AMMONIA AGAINST NITROGEN IN A PUMP OUTLET: THE PARABOLIC-FLOW CORRECTION AND A MISPLACED DIAMETER

Nitrogen leaves a pump through a round pipe and flows towards an exhaust junction. Ammonia present at the junction diffuses back against this flow. The steady ammonia level upstream falls exponentially, and its decay constant k measures how well the nitrogen protects the pump side.

SETUP AND CONVENTIONS

The x axis points along the nitrogen flow. The pipe has inner radius a and diameter d = 2a, and r is the distance from its axis. The mean nitrogen velocity is U, and the laminar, fully developed profile is

u(r) = 2U(1 − r²/a²).

The ammonia is treated as a dilute species that does not alter the flow. Temperature, pressure and the diffusion coefficient D are uniform, buoyancy is left out, and the wall neither absorbs nor releases ammonia. No reaction takes place in the gas. The straight pipe continues upstream of every plane considered.

The reference plane x = 0 lies where the slowest-decaying upstream mode alone describes the ammonia. Its area-averaged mole fraction there is X₀. At a distance L upstream, the average is then

X(L) = X₀ exp(−kL).

The model outlet has these data:

Radius a: 20 mm
Mean velocity U: 1.5 mm/s
Distance L: 200 mm
Mole fraction X₀: 0.01
Permitted mole fraction at distance L: 0.1 ppm
Assumed diffusion coefficient D: 0.25 cm²/s

The volume flow πa²U is 1.88 cm³/s. Because D is assumed, the results below belong to this model outlet.

THE ATTEMPT (WRONG: IT CONTAINS A FAULTY LINE AND ENDS IN A WRONG ANSWER)

Line 1. If the velocity were uniform across the pipe, the steady balance would be U dX/dx = D d²X/dx². The solution that vanishes far upstream is exp(Ux/D), so the plug-flow decay constant is U/D.

Line 2. The parabolic profile reduces this constant. With lengths across the pipe measured in units of the radius, the reduction factor for slow flow is 1 − Pe²/48.

Line 3. The pipe is specified by its diameter, so Pe = Ud/D = 2.40.

Line 4. The factor is therefore 1 − Pe²/48 = 0.880, and k = 52.8 per metre.

Line 5. The ammonia level at distance L is 0.259 ppm. This exceeds the permitted level, so the outlet needs more nitrogen or a longer pipe.

Wrong answer: k = 52.8 per metre, and the outlet fails its limit.

THE SYMPTOM

The wrong decay constant can be put back into the transport equation. If it belongs to the stated problem, the resulting concentration must have zero radial slope at the wall.

Write ρ = r/a and k = qU/D. The number q is the ratio of the decay constant to its plug-flow value. Let Pe now denote the radius-based number Ua/D, and let Pe_d = Ud/D = 2Pe denote the diameter-based one. The steady transport equation is

u ∂X/∂x = D[∂²X/∂x² + (1/r) ∂/∂r(r ∂X/∂r)].

Inserting X = f(ρ) exp(kx) and multiplying by a²/D gives

(1/ρ) d/dρ(ρ df/dρ) = Pe²[2q(1 − ρ²) − q²] f.   (A)

A solution that is regular on the axis has the form f = c₀ + c₁ρ² + c₂ρ⁴ + …, with c₀ = 1. The radial operator on the left of (A) turns ρ²ⁿ into 4n²ρ²ⁿ⁻². Equating equal powers gives

4(n + 1)² cₙ₊₁ = −Pe²[(q² − 2q) cₙ + 2q cₙ₋₁],   with c₋₁ = 0.

The wall slope is f′(1) = 2(c₁ + 2c₂ + 3c₃ + …). For a non-absorbing wall, q has to make this sum zero.

With the wrong factor q = 0.880 at the stated flow, the slope is f′(1) = 0.0642. It is positive, so the concentration rises towards the wall and the diffusive flux −D ∂X/∂r points inwards. The attempt has given the pipe a wall that emits ammonia, contrary to the premise.

The size of the discrepancy says more. Solving f′(1) = 0 for q gives the actual shortfall 1 − q from plug flow. The sum is cut after c₁₀; omitting its last two terms changes q at full flow by a relative amount of 3 × 10⁻⁶. Three flows compare as follows.

Quarter flow, Pe = 0.300:
shortfall in the attempt 0.00750; shortfall from (A) 0.00187; ratio 4.01.

Half flow, Pe = 0.600:
shortfall in the attempt 0.0300; shortfall from (A) 0.00740; ratio 4.05.

Full flow, Pe = 1.20:
shortfall in the attempt 0.120; shortfall from (A) 0.0284; ratio 4.22.

The ratio moves towards 4 as the flow falls. The correction contains the square of a length, so a factor of 4 points to a length that is twice too large.

THE FAULTY LINE

Line 3 is faulty. Line 2 measures distances across the pipe in units of the radius, and the coefficient 1/48 belongs to that choice. The matching number is Pe = Ua/D. Line 3 replaces a by d but leaves the coefficient unchanged, which multiplies the correction by (d/a)² = 4.

Either length may be used if the coefficient goes with it:

k = (U/D)[1 − (Ua/D)²/48 + …]
k = (U/D)[1 − (Ud/D)²/192 + …]

These are the same formula, because (2Pe)²/192 = Pe²/48.

The radius-based number Pe = Ua/D is varied in the plot of q = kD/U, which depends on no other parameter. The formula that pairs the radius with 1/48 stays close to the zero-slope solution of (A), while pairing the diameter with 1/48 gives a curve that falls away much faster. At the model outlet, Pe = 1.20, the two formulas give q = 0.970 and q = 0.880.

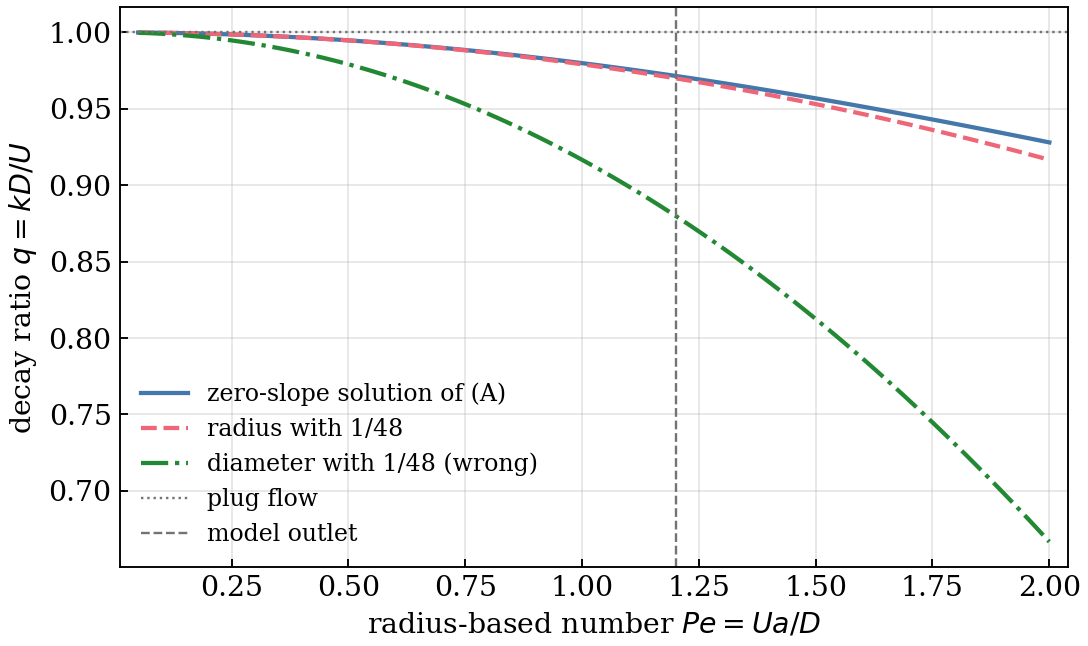

THE MENDED DERIVATION

Step 1: average over the cross-section.

For any function g(ρ), let ⟨g⟩ = 2∫₀¹ g ρ dρ be its area average. Then ⟨ρ²ⁿ⟩ = 1/(n + 1). Write the scaled velocity as v = 2(1 − ρ²), so that ⟨v⟩ = 1. Write ∇² for the radial operator on the left of (A). Equation (A) becomes

∇²f = Pe²(qv − q²) f.

The average of ∇²f is 2f′(1), which vanishes at a non-absorbing wall. For q > 0 it follows that

q = ⟨vf⟩/⟨f⟩.   (B)

Thus q is the mean velocity felt by the ammonia, in units of U. Plug flow has v = 1 everywhere and gives q = 1.

Step 2: find the first change in radial shape.

Equation (A) contains the flow through Pe² alone. Normalise f by ⟨f⟩ = 1 and expand for small Pe:

f = 1 + Pe² f₁ + Pe⁴ f₂ + …
q = 1 + q₁Pe² + q₂Pe⁴ + …

The normalisation requires ⟨f₁⟩ = ⟨f₂⟩ = 0. At order Pe², (A) gives

∇²f₁ = v − 1 = 1 − 2ρ².

Since ∇²ρ² = 4 and ∇²ρ⁴ = 16ρ², the regular solution with zero average is

f₁ = ρ²/4 − ρ⁴/8 − 1/12.

Its slope is f₁′ = ρ(1 − ρ²)/2. This is zero on the axis and at the wall, and positive between them. At this order, ammonia is therefore more concentrated near the wall, where the opposing nitrogen is slower.

Step 3: find the coefficient.

With w = v − 1 = 1 − 2ρ², equation (B) gives q₁ = ⟨vf₁⟩ = ⟨wf₁⟩, because ⟨f₁⟩ = 0. The constant −1/12 contributes nothing, since ⟨w⟩ = 0. The remaining terms give

q₁ = ⟨ρ²/4 − 5ρ⁴/8 + ρ⁶/4⟩
   = 1/8 − 5/24 + 1/16
   = −1/48.

The result is

k = (U/D)[1 − Pe²/48 + O(Pe⁴)],   Pe = Ua/D.

The length in Pe is the radius because ρ = r/a was used in every average.

Step 4: find the next term.

At order Pe⁴, (A) gives

∇²f₂ = wf₁ + q₁(v − 2) = wf₁ + q₁(w − 1).

Equation (B) gives q₂ = ⟨wf₂⟩. Now w = ∇²f₁, and both f₁ and f₂ have zero slope at the wall. Integrating by parts twice moves the operator from one function to the other:

q₂ = ⟨f₂∇²f₁⟩ = ⟨f₁∇²f₂⟩ = ⟨wf₁²⟩ + q₁⟨wf₁⟩.

The term with −q₁⟨f₁⟩ has dropped out. To evaluate the first average, write f₁ = (6ρ² − 3ρ⁴ − 2)/24. Then ⟨f₁²⟩ = (4/5)/24² and ⟨ρ²f₁²⟩ = (3/10)/24², so

⟨wf₁²⟩ = (4/5 − 3/5)/24² = 1/2880.

The second term is q₁² = 1/2304. Their sum is q₂ = 1/1280, and hence

k = (U/D)[1 − Pe²/48 + Pe⁴/1280 + O(Pe⁶)].

At the stated flow, the second-order term is −0.0300 and the fourth-order term is +0.00162. The three terms add up to q = 0.97162, while the zero-slope condition gives q = 0.97157.

Step 5: settle the sign without an expansion.

The slowest mode has to be non-negative, because it alone represents the ammonia concentration. It cannot touch zero inside the pipe or at the wall: its value and slope would both vanish there, and (A) would then make it zero everywhere. A zero on the axis would likewise remove the whole regular solution. Hence f is positive, and (A) may be divided by f.

Averaging the result, integrating ∇²f/f by parts and using the zero wall slope gives

⟨(f′/f)²⟩ = Pe² q(1 − q).

The left side is positive, because a constant f cannot satisfy (A) for Pe > 0 and q > 0. Therefore q < 1. Under the stated premises, the parabolic profile makes k smaller than U/D at every positive Pe, and plug flow overestimates the protection given by the purge.

This identity also confirms the coefficient. To leading order it reads 1 − q = Pe²⟨(f₁′)²⟩, and

⟨(f₁′)²⟩ = ⟨ρ²(1 − ρ²)²⟩/4 = (1/2 − 2/3 + 1/4)/4 = 1/48.

THE SIZE OF THE ERROR IN THE OUTLET

The radius-based number is Pe = Ua/D = 1.20. The mended two-term factor is 1 − Pe²/48 = 0.970. The predictions at distance L are:

Plug flow:
k = 60 per metre; ammonia 0.0614 ppm.

Mended formula, two terms:
k = 58.2 per metre; ammonia 0.0881 ppm.

Zero-slope solution of (A):
k = 58.3 per metre; ammonia 0.0864 ppm.

Attempt with the misplaced diameter (wrong):
k = 52.8 per metre; ammonia 0.259 ppm.

The slip lowers the decay constant by 9.28 % relative to the mended two-term value. At distance L in this outlet, the relative error in the ammonia level is larger. Dividing the two predictions gives

X_wrong/X_mended = exp[(UL/D)(4Pe²/48 − Pe²/48)] = exp[(UL/D) Pe²/16].

For the outlet this ratio is 2.94. The exponent is proportional to L, so the same slip produces a larger concentration ratio in a longer pipe.

The verdict changes as well. The mended formula places the ammonia below the permitted 0.1 ppm, and the zero-slope solution agrees. The wrong calculation places it above the limit.

The error can also be expressed as pipe length. The distance needed to reach the permitted level X_lim is L_min = ln(X₀/X_lim)/k. The mended formula requires 198 mm, which the outlet provides. The slip requires 218 mm.

If the length is kept and the nitrogen flow is adjusted, the condition kL = ln(X₀/X_lim) becomes

Pe(1 − Pe²/48) = (a/L) ln(X₀/X_lim).

Its root on the slow-flow branch is Pe = 1.19. Since πa²U = πaD Pe, the corresponding nitrogen flow is 1.86 cm³/s. With the slip, the left side becomes Pe(1 − 4Pe²/48), the root rises to 1.36, and the flow rises to 2.14 cm³/s. The misplaced diameter thus asks for 14.8 % more nitrogen than the mended two-term formula.

The two errors have opposite directions. Plug flow leaves out the parabolic correction and predicts too little ammonia upstream. The diameter slip counts the correction four times and predicts too much. The consistent calculation uses Ua/D with 1/48, or Ud/D with 1/192.